The placement variance between guide lines, and what happens when the guides can move

The result under comment. Two guide lines enclose n successive line spacings. Each spacing acts as a spring of stiffness k_s per coherent segment, meaning a length of line that moves as one rigid piece, independently of the pieces before and after it. Line j then has the thermal placement variance

⟨u_j²⟩ = (kT/k_s) j(n − j)/n.

Here u_j is the sideways displacement from the ideal, evenly divided grid, T is the temperature at which the lines are in equilibrium, and the statistics are classical. The assumption examined is that the guides are fixed: u_0 = u_n = 0.

Comment 1, at "fixed": where the assumption enters

Hold line j at displacement u and let the other lines relax. The j springs on its left, in series, have stiffness k_s/j; the n − j springs on its right have k_s/(n − j). Both groups end on an immobile guide, so their stiffnesses add:

k_s/j + k_s/(n − j) = k_s n/[j(n − j)].

For a quadratic energy, integrating the Boltzmann factor over the other lines gives the same exponent as relaxing them, times a constant. Equipartition, ⟨u²⟩ = kT/stiffness, then gives the result. Since j(n − j) = n²/4 − (j − n/2)², the variance peaks at the middle, where it equals n kT/(4k_s) for even n. For twofold multiplication, n = 2 and the single free line has variance kT/(2k_s).

Comment 2, at "springs": why a misfit of the period drops out

If the natural period differs from the grid spacing, every spring carries the same extra extension δ. The energy gains a constant and the term k_s δ Σ(u_{j+1} − u_j). This sum telescopes to u_n − u_0, which is zero for fixed guides. It is also zero for a closed ring of lines, the geometry used below. Within the harmonic model, the misfit leaves the variance unchanged.

Comment 3, at "guide lines": letting them move

Take twofold multiplication and tie each guide to its design position by a spring k_g per coherent segment. Let g_m be the displacement of guide m, and f_m that of the free line between guides m and m + 1. The array is closed into a ring of N guides, with N → ∞ at the end. Its energy is

U = Σ_m [ ½k_g g_m² + ½k_s(f_m − g_m)² + ½k_s(f_m − g_{m+1})² ].

Completing the square in f_m gives

U = Σ_m [ ½k_g g_m² + ¼k_s(g_{m+1} − g_m)² + k_s(f_m − c_m)² ], with c_m = (g_m + g_{m+1})/2.

The deviation f_m − c_m is therefore independent of the guides and has variance kT/(2k_s). The fixed-guide result survives as the variance about the moving midpoint. The variance about the design grid is

⟨f²⟩ = kT/(2k_s) + ⟨c²⟩.

Comment 4: the first correction

Let r = k_s/k_g. To lowest order in r the coupling between guides drops out, and each guide moves independently with variance kT/k_g. The midpoint of two such guides has variance ¼ · 2kT/k_g = kT/(2k_g). Hence

⟨f²⟩ = [kT/(2k_s)] (1 + r + terms of order r²).

The relative correction to the variance is the stiffness ratio r, with no further numerical factor. The temperature cancels from it if k_s and k_g are held constant.

Comment 5: the same correction for larger n

For given guide displacements, the mean position of line j interpolates linearly between them, with weights 1 − j/n and j/n. The first correction to its variance is therefore (kT/k_g)[(1 − j/n)² + (j/n)²]. At the middle this is kT/(2k_g) for every even n, while the fixed-guide variance there grows as n. The relative correction at the middle is 2r/n, so among even n it is largest for twofold multiplication.

Comment 6: all orders for twofold multiplication

Decompose the guide displacements into waves with phase step q from one guide to the next. The guide part of U gives each wave the stiffness

D(q) = k_g + k_s(1 − cos q),

and forming the midpoint multiplies its variance by |1 + e^{iq}|²/4 = (1 + cos q)/2. With an overbar for the average over q from −π to π,

⟨c²⟩ = kT × overbar[(1 + cos q)/(2D)].

From the definition of D, k_s(1 + cos q) = k_g + 2k_s − D. The average of 1/D is 1/√[(k_g + k_s)² − k_s²] = 1/√[k_g(k_g + 2k_s)]. Therefore

⟨c²⟩ = [kT/(2k_s)] [√(1 + 2r) − 1],

and adding the variance about the midpoint gives

⟨f²⟩ = [kT/(2k_s)] √(1 + 2r).

The expansion √(1 + 2r) = 1 + r − r²/2 + … confirms the first correction. Because (1 + r)² exceeds 1 + 2r, the first-order formula overstates the variance for every r > 0. The difference comes from the coupling to neighbouring cells: one isolated cell, with two guides and one free line, has variance (kT/2)(1/k_s + 1/k_g), which is the first-order formula itself.

Comment 7: measuring from the guide does not remove the correction

The distance from a free line to its neighbouring guide fluctuates by f_m − g_m = (f_m − c_m) + (g_{m+1} − g_m)/2. The two parts are independent. The second has variance (kT/2) × overbar[(1 − cos q)/D], and k_s(1 − cos q) = D − k_g. The sum is

⟨(f − g)²⟩ = [kT/(2k_s)] [2 − 1/√(1 + 2r)].

Its expansion also begins with 1 + r. A change of reference from the design grid to the actual guide leaves the first correction in place.

All three rising curves leave the fixed-guide value with the same slope, then separate, with the first-order formula highest and the variance measured from the neighbouring guide lowest. They show the variances for twofold multiplication in units of kT/(2k_s), as functions of r alone. At r = 1 the first-order formula gives 2, against 1.73 about the design grid and 1.42 from the guide.

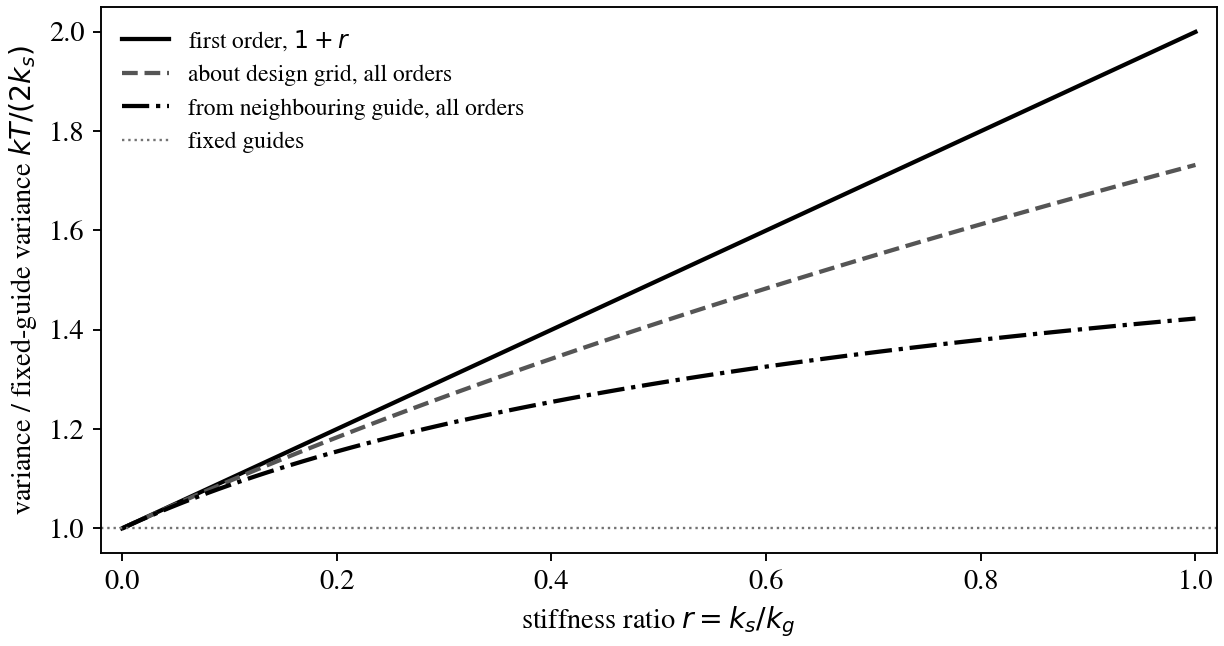

Comment 8: the size for guides with a pitch of 56 nm

Consider a model of PS-b-PMMA lines on guides with a pitch of 56 nm. Twofold multiplication gives a line pitch of 28 nm. The assumed parameters are T = 500 K, k_s = 0.005 N/m and k_g = 0.025 N/m, both stiffnesses per coherent segment. They give r = 0.200, and the following values belong to this model.

Fixed guides: variance 0.690 nm², rms placement 0.831 nm.
First correction included: variance 0.828 nm², rms placement 0.910 nm.
All orders in r: variance 0.817 nm², rms placement 0.904 nm.

The first correction raises the variance by 20 %; the sum of all orders raises it by 18.3 %. The rms placement, being a square root, rises by 8.78 % with all orders included. As a share of the line pitch, it goes from 2.97 % to 3.23 %.

Comment 9: how stiff a guide must be to count as fixed

Let t be the tolerated relative rise of the variance. Setting √(1 + 2r) ≤ 1 + t gives r ≤ t + t²/2, or

k_g ≥ k_s/(t + t²/2).

For t = 0.05 the guide spring must be at least 19.5 times as stiff as a line spacing, which is 0.0976 N/m in this model. The assumed guide spring falls short of that value, so at this tolerance its motion has to be kept in the placement variance.